# Optimum particle loading between opens and shorts

A film with conducting particles joins a row of bumps to their pads. The result under comment reads: for $k>1$ the sum

$$f(n)=e^{-nA}+m(vn)^k$$

is smallest at

$$n^*=\frac{k-1}{A}\,W(x),\qquad x=\frac{A}{k-1}\left[\frac{A}{m k v^k}\right]^{1/(k-1)} .$$

**Conventions.** $n$ is the number of particle centres per plan area of film, and $A$ is the contact area of one bump. The gap between two neighbouring bumps is divided into $m$ parallel rows. Each row leads from one bump to the other through $k$ cells of plan area $v$. $W$ is the principal Lambert function, so $y=W(x)$ solves $ye^y=x$ with $y\ge -1$.

**Counting rules of the model.** A bump is open when no particle centre lies in its area. A row conducts when each of its $k$ cells holds at least one centre. A gap is shorted when at least one of its rows conducts. The density $n$ is the same over bumps and gaps.

## Comment 1. On the term $e^{-nA}$

**Problem.** $N$ centres are placed independently and uniformly on a film of area $A_\mathrm{f}$. Let $N$ and $A_\mathrm{f}$ grow at fixed $n=N/A_\mathrm{f}$. Find the probability that the area $A$ stays empty, and show that the emptiness of disjoint areas becomes independent.

**Solution.** One centre misses $A$ with probability $1-A/A_\mathrm{f}=1-nA/N$. All $N$ miss it with probability

$$\left(1-\frac{nA}{N}\right)^N\longrightarrow e^{-nA},$$

because $N\ln(1-nA/N)\to -nA$. The exponent is the mean number of centres on the bump, since $N\cdot A/A_\mathrm{f}=nA$.

Now take disjoint areas $A_1,\dots,A_r$. They are all empty when their union is empty, and the same limit applies to the union:

$$e^{-n(A_1+\dots+A_r)}=e^{-nA_1}\cdots e^{-nA_r}.$$

The product rule holds for every subcollection of the areas as well. This is the definition of independence for the events "area $i$ is empty". Complements of independent events are independent, so the events "area $i$ is occupied" are independent too. The next two comments use this property.

## Comment 2. On the term $m(vn)^k$

**Problem.** Find the probability $P_\mathrm{s}$ that a gap is shorted. Show that $m(vn)^k$ is an upper bound on it and that the two agree to leading order at small $vn$.

**Solution.** Write $z=vn$ for the mean number of centres in a cell. By Comment 1 a cell is occupied with probability

$$q=1-e^{-z}.$$

The quantity $z$, called the cell occupancy, is thus a mean number, and $q$ is the probability that belongs to it. The cells are disjoint, so a row conducts with probability $q^k$, and no row conducts with probability $(1-q^k)^m$. Hence

$$P_\mathrm{s}=1-(1-q^k)^m .$$

Two inequalities lead to the term in $f$. First, the probability that at least one of $m$ events occurs is at most the sum of their probabilities, so $P_\mathrm{s}\le mq^k$. Second,

$$q=\int_0^z e^{-t}\,dt\le z .$$

Together they give $P_\mathrm{s}\le mz^k=m(vn)^k$.

For $z\to0$ one has $q/z\to1$ and $[1-(1-u)^m]/u\to m$ with $u=q^k$. Therefore $P_\mathrm{s}/(mz^k)\to1$, and the prefactor $m$ and the power $k$ are those of the leading term.

## Comment 3. On adding the two terms

**Problem.** One bump and one adjacent gap fail when the bump is open or the gap is shorted. Relate the failure probability $P$ to $f$, bound the difference, and extend the result to a straight row of $B$ bumps.

**Solution.** Write $E=e^{-nA}$ and $S=m(vn)^k$, so that $f=E+S$. Bump and gap occupy disjoint areas, hence the two failures are independent:

$$P=1-(1-E)(1-P_\mathrm{s})=E+P_\mathrm{s}-E P_\mathrm{s}\le E+S=f .$$

So $f$ is an upper bound on the failure probability for every $n$.

A lower bound on $P$ limits the difference. Integrating $e^{-t}\ge1-t$ from 0 to $z$ gives $q\ge z(1-z/2)$. For $z\le2$ and $k\ge1$ Bernoulli's inequality then yields $q^k\ge z^k(1-kz/2)$. Bonferroni's inequality gives

$$P_\mathrm{s}\ge mq^k-\tfrac12m(m-1)q^{2k}\ge S\left(1-\tfrac{kz}{2}\right)-\tfrac12S^2 .$$

With $EP_\mathrm{s}\le ES$ it follows that

$$0\le f-P\le S\left(\frac{kz}{2}+\frac S2+E\right).$$

A straight row of $B$ bumps has $B-1$ gaps. The probability of at least one failure in the row is at most $BE+(B-1)P_\mathrm{s}\le Bf$. The factor $B$ does not depend on $n$, so the loading that minimises $f$ also minimises the bound $Bf$.

## Comment 4. On the condition $k>1$

**Problem.** Show that $f$ has one minimum on $n>0$ when $k>1$, whatever the positive values of $A$, $m$ and $v$. Find what changes at $k=1$.

**Solution.** The algebra treats $k$ as a real number. The derivatives are

$$f'(n)=-Ae^{-nA}+mkv^kn^{k-1},$$

$$f''(n)=A^2e^{-nA}+mk(k-1)v^kn^{k-2}.$$

For $k>1$ and $n>0$ both terms of $f''$ are positive, so $f'$ increases strictly. It starts from $f'(n)\to-A<0$ as $n\to0$, because $n^{k-1}\to0$. It grows without limit as $n\to\infty$. Hence $f'$ has one zero $n^*$; $f$ falls before it and rises after it. The stationary point is the global minimum.

For $k=1$ the second term of $f'$ is the constant $mv$. If $A>mv$, the zero lies at

$$n=\frac1A\ln\frac{A}{mv}.$$

If $A\le mv$, then $f'(n)=mv-Ae^{-nA}>0$ for all $n>0$, and the smallest value of $f$ is at $n=0$, with no particles at all. With $k>1$ the first particles add a short term of higher than first order in $n$, while they lower the open term at first order. This is why some loading is then better than none.

## Comment 5. On the step to the Lambert function

**Problem.** Solve $f'(n)=0$ for $n$. Justify the choice of branch, and show which ratio of areas governs $x$.

**Solution.** The condition $f'(n)=0$ is

$$n^{k-1}e^{nA}=\frac{A}{mkv^k}.$$

The Lambert function needs the unknown to the first power in front of the exponential. Both sides are positive, and $t\mapsto t^{1/(k-1)}$ is one-to-one on positive numbers, so taking this root neither loses nor adds solutions:

$$n\,e^{nA/(k-1)}=\left[\frac{A}{mkv^k}\right]^{1/(k-1)} .$$

The root divides the exponent by $k-1$ as well. Multiplying by $A/(k-1)$ makes the prefactor equal to the exponent. With $y=nA/(k-1)$,

$$y\,e^y=x .$$

Here $x>0$. For $y\le0$ the left side is not positive, so no solution lies there. For $y>0$ its derivative $(1+y)e^y$ is positive, and it runs from 0 to infinity. There is one real solution, it is positive, and it is the principal value $W(x)$. Hence $n^*=(k-1)W(x)/A$.

Now set $a=A/v$, the bump area in units of the cell area. Collecting powers of $A$ and $v$ gives

$$x=\frac1{k-1}\left[\frac{a^k}{mk}\right]^{1/(k-1)} .$$

So $x$ has no unit, and the areas enter through their ratio. The mean number of particles per bump and the cell occupancy at the optimum are

$$n^*A=(k-1)W(x),\qquad vn^*=\frac{(k-1)W(x)}{a}.$$

## Comment 6. On the balance at the optimum

**Problem.** Find the ratio of the short term to the open term at $n^*$. Compare $n^*$ with the loading $n_=$ at which the two terms are equal.

**Solution.** The power law gives $nS'=kS$, and the exponential gives $nE'=-nAE$. At the minimum $S'+E'=0$, so with stars for values at $n^*$

$$\frac{S^*}{E^*}=\frac{n^*A}{k}=\frac{k-1}{k}W(x),\qquad f^*=e^{-n^*A}\left(1+\frac{n^*A}{k}\right).$$

The minimum balances the slopes of the two terms. Their values agree there when the mean number per bump equals $k$. If it exceeds $k$, the short term is the larger one.

Equal terms mean $e^{-nA}=m(vn)^k$. The positive $k$-th root gives $n\,e^{nA/k}=1/(v\,m^{1/k})$, and multiplication by $A/k$ leads to

$$n_==\frac kA\,W\!\left(\frac{a}{k\,m^{1/k}}\right).$$

Since $E$ falls and $S$ rises with $n$, the equality has one solution. For $n^*A>k$ the short term already exceeds the open term at $n^*$, so $n_=<n^*$.

## Comment 7. On long narrow bumps

**Problem.** Spherical particles of diameter $d$ lie in one layer, and the cells are squares of side $d$. The bumps have length $L=md$ and width $w=bd$, and face each other along their length across a gap $kd$. Find how $x$, the optimum loading and $f^*$ depend on $L$ at fixed $b$ and $k$.

**Solution.** The cell area is $v=d^2$ and the bump area is $A=Lw=mb\,d^2$, so $a=mb$. Inserting this in the second form of $x$,

$$x=\frac{mb}{k-1}\left[\frac{mb}{mk}\right]^{1/(k-1)}=\frac{mb}{k-1}\left(\frac bk\right)^{1/(k-1)} .$$

A longer bump has more contact area and also more rows that can short. The two effects combine so that $x$ is proportional to $m$, and thus to the length.

Differentiating $We^W=x$ gives $dW/d\ln x=W/(1+W)$. Therefore

$$\frac{d(n^*A)}{d\ln m}=(k-1)\frac{W}{1+W}<k-1 .$$

Doubling the length adds fewer than $(k-1)\ln2$ particles to the best mean number per bump. The density itself falls: with $W/x=e^{-W}$,

$$vn^*=\frac{(k-1)W(x)}{mb}=\left(\frac bk\right)^{1/(k-1)}e^{-W(x)},$$

which decreases as $m$ grows.

For the minimum value, put $Y=n^*A$ in $f^*=e^{-Y}(1+Y/k)$. Its derivative is

$$\frac{df^*}{dY}=-e^{-Y}\,\frac{k-1+Y}{k}<0 .$$

Since $Y$ grows with $m$, a longer bump has a smaller $f^*$ when the film is loaded for it.

## Comment 8. On putting in numbers

**Problem.** Model bumps of the kind in Comment 7 have $m$ = 40 rows and $k$ = 5 cells per row. The particle diameter is 4 µm and the bump width is 16 µm. Find the optimum loading and the value of $f$ there. Then test the result against the full probability $P$, against the equal-terms loading, against a loading error of 20 %, and for bumps of twice the length. Give the bound for a straight row of 500 bumps.

**Solution.** The length is $L=md$ = 160 µm, the gap is $kd$ = 20 µm, and the bump area is $A$ = 2560 µm². With $v=d^2$ = 16 µm² the ratio is $a$ = 160. Then

- $x$ = 37.8 and $W(x)$ = 2.66;
- the mean number per bump is $n^*A=(k-1)W(x)$ = 10.6;
- the density is $n^*$ = 4150 mm⁻²;
- the cell occupancy is $vn^*$ = 0.0664.

The loading can also be stated as a volume fraction. In a layer of thickness $d$ the spheres fill the fraction $n^*(\pi d^3/6)/d=(\pi/6)\,vn^*$, which is 3.48 %.

**Risks at the optimum.** The open term is 2.43 × 10⁻⁵ and the short term is 5.16 × 10⁻⁵. Their ratio 2.12 equals $n^*A/k$, as Comment 6 requires. The sum is $f^*$ = 7.60 × 10⁻⁵. For the row of 500 bumps, the probability of at least one open or short is at most $Bf^*$ = 0.0380.

**Against the full probability.** At $n^*$ the formula of Comment 3 gives $P$ = 6.81 × 10⁻⁵, which lies below $f^*$. Numerical minimisation of $P$ over mean numbers from $k$ to $4k$ gives an optimum of 10.8 particles per bump, with $P$ = 6.78 × 10⁻⁵. Using $n^*$ in its place raises $P$ by 0.46 %.

**Against the other loadings.** The table lists the bound $f$ for one bump and one gap of the original length.

| Loading | Mean number per bump | $f$ |
|---|---|---|
| optimum $n^*$ | 10.6 | 7.60 × 10⁻⁵ |
| equal terms $n_=$ | 10.1 | 8.08 × 10⁻⁵ |
| 20 % below $n^*$ | 8.50 | 2.20 × 10⁻⁴ |
| 20 % above $n^*$ | 12.7 | 1.31 × 10⁻⁴ |

In this model the film that is too lean has the larger $f$ of the two misloaded films. The lean film fails mainly by opens, the rich one mainly by shorts.

The bound $f$ and the full probability $P$ nearly coincide for lean films, while for rich films $f$ lies visibly above $P$. Both are plotted with the terms $E$ and $S$ against the mean number per bump $nA$, at fixed $m$ = 40, $k$ = 5 and $a$ = 160. The two terms cross slightly to the left of the minimum of $f$, which is marked at $n^*A$.

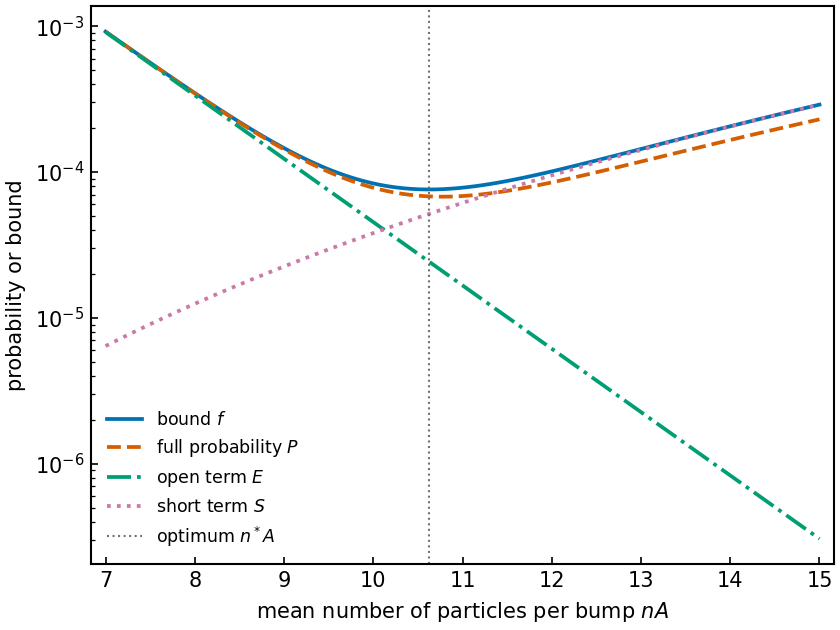

**Twice the length.** With $2m$ rows and the same width, $x$ doubles. The best mean number per bump becomes 12.7, the density falls to 2480 mm⁻², and the minimum of $f$ falls to 1.09 × 10⁻⁵. The longer bump thus calls for a leaner film and reaches a lower bound on its failure probability.